# The strength of an unseen pole

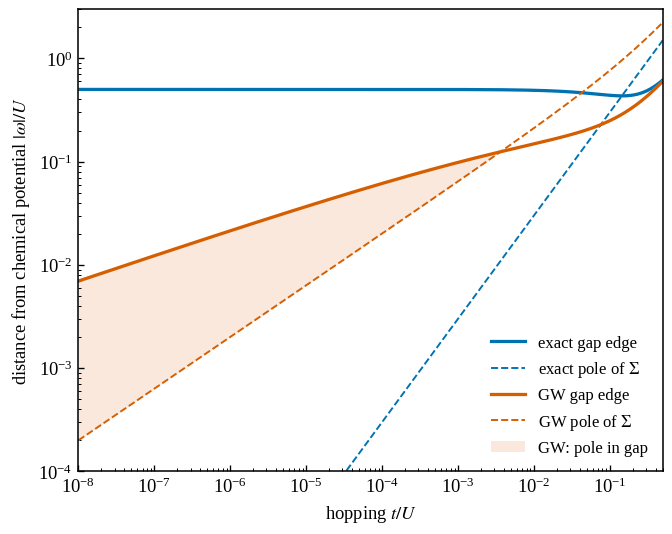

A molecule has two sites and two electrons. Electrons hop between the sites with strength $t$, and two on the same site repel with energy $U$. The blue curves solve this model exactly. The orange ones use GW, an approximation in which the repulsion is screened by moving charge, applied once to mean-field levels.

Measure energies from the chemical potential, in units of $U$, and write $t$ for $t/U$. The allowed energies $\omega$ of the bonding orbital obey

$$\omega=-t+\frac{w}{\omega-p}.$$

The last term is the self-energy $\Sigma$, the correction due to repulsion. Its pole lies at $p$ (dashed curves). The level nearest zero is $\omega=-E$, where $E$ is the gap edge (solid curves). The strength $w$ isn't drawn.

**a)** Express $w$ through $E$, $p$ and $t$.

**b)** For GW, suppose $w=A\,t^{\alpha}$. Find $\alpha$ and $A$ from the two leftmost decades.

**c)** Find the exact $w$ at the left edge of the figure and at $t=10^{-1}$.

**d)** In the shaded region the GW pole lies inside the gap. Why does the orange gap still shrink towards the left, while the blue one doesn't?

## Solution

**a)** Multiplying out gives $(\omega+t)(\omega-p)=w$. With $\omega=-E$,

$$w=(E-t)(E+p).$$

**b)** Here $t$ is negligible beside $E$. At $t=10^{-8}$ the orange curves give $E\approx0.007$ and $p\approx0.0002$, so

$$w\approx0.007\times0.0072\approx5\times10^{-5}.$$

At $t=10^{-6}$, $E\approx0.021$ and $p\approx0.002$, so

$$w\approx0.021\times0.023\approx5\times10^{-4}.$$

A hundredfold increase in $t$ raises $w$ tenfold, hence $\alpha\approx\tfrac12$. Then $A\approx5\times10^{-5}/10^{-4}=0.5$.

**c)** At the left edge the blue dashed line has long since dropped out of the frame, so $p$ is negligible and $w\approx E^2\approx0.5^2=0.25$. At $t=10^{-1}$, $E\approx0.44$ and $p\approx0.3$:

$$w\approx(0.44-0.1)(0.44+0.3)\approx0.25.$$

The strength is the same, although the solid blue curve has begun to dip. The dip comes from the changes in $t$ and $p$.

**d)** Far to the left, both poles lie much closer to zero than their gap edges, so $E\approx\sqrt{w}$. The exact pole keeps its strength and holds the levels apart. The GW pole fades as $\sqrt t$, so its gap edge falls roughly as $t^{1/4}$, the gentle slope of the solid orange line. A pole inside the gap keeps it open only if the pole also keeps its strength.